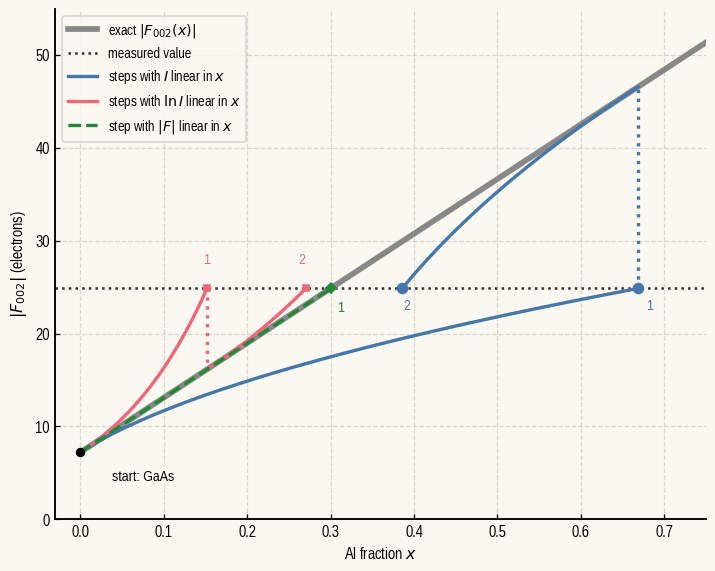

Heron's rule for a square root replaces an estimate $y$ of $\sqrt{N}$ by $\tfrac12(y+N/y)$. It is Newton's method applied to $y^2=N$, and the blue path is almost the same calculation. Here the unknown is the Al fraction $x$ of Al$_x$Ga$_{1-x}$As, the 002 intensity is $I\propto|F_{002}|^2$, and $|F_{002}|$ plays the part of $y$. The grey curve is a kinematic model with free-atom scattering factors and rough dispersion corrections; the "measured" level is the model's own value at $x=0.30$.

Start at GaAs, with $|F_{002}|\approx7.2$ electrons, and aim for 25. Heron's next estimate is $\tfrac12(7.2+25^2/7.2)\approx47$. Follow the blue dotted line up from marker 1 and check where it meets the grey curve.

Heron's error formula carries over too. A step from $y$ lands above the target $T$ by $(y-T)^2/2y$. The small denominator makes the first overshoot large, and it is small because Ga and As nearly cancel in this reflection.

Linearizing $\ln I$ instead changes the rule to $y\to y\,[1+\ln(T/y)]$, which approaches from below. Compare the two markers labelled 2: the blue one lies about three times as far from the green diamond as the red one. Yet close to the solution the two rules leave errors of equal size and opposite sign, $\pm(y-T)^2/2T$. The logarithm's lead here comes from the weak starting reflection, not from a faster final rate of convergence.

The larger change is one that Heron's problem doesn't allow. There, taking the root is the task itself; here, the square root of the data is available before the iteration starts. Random mixing makes the average scattering amplitude linear in $x$, so Newton's method in $|F_{002}|$ follows the grey curve and needs essentially one step. Only the small imaginary parts of the scattering factors keep that step from being exact.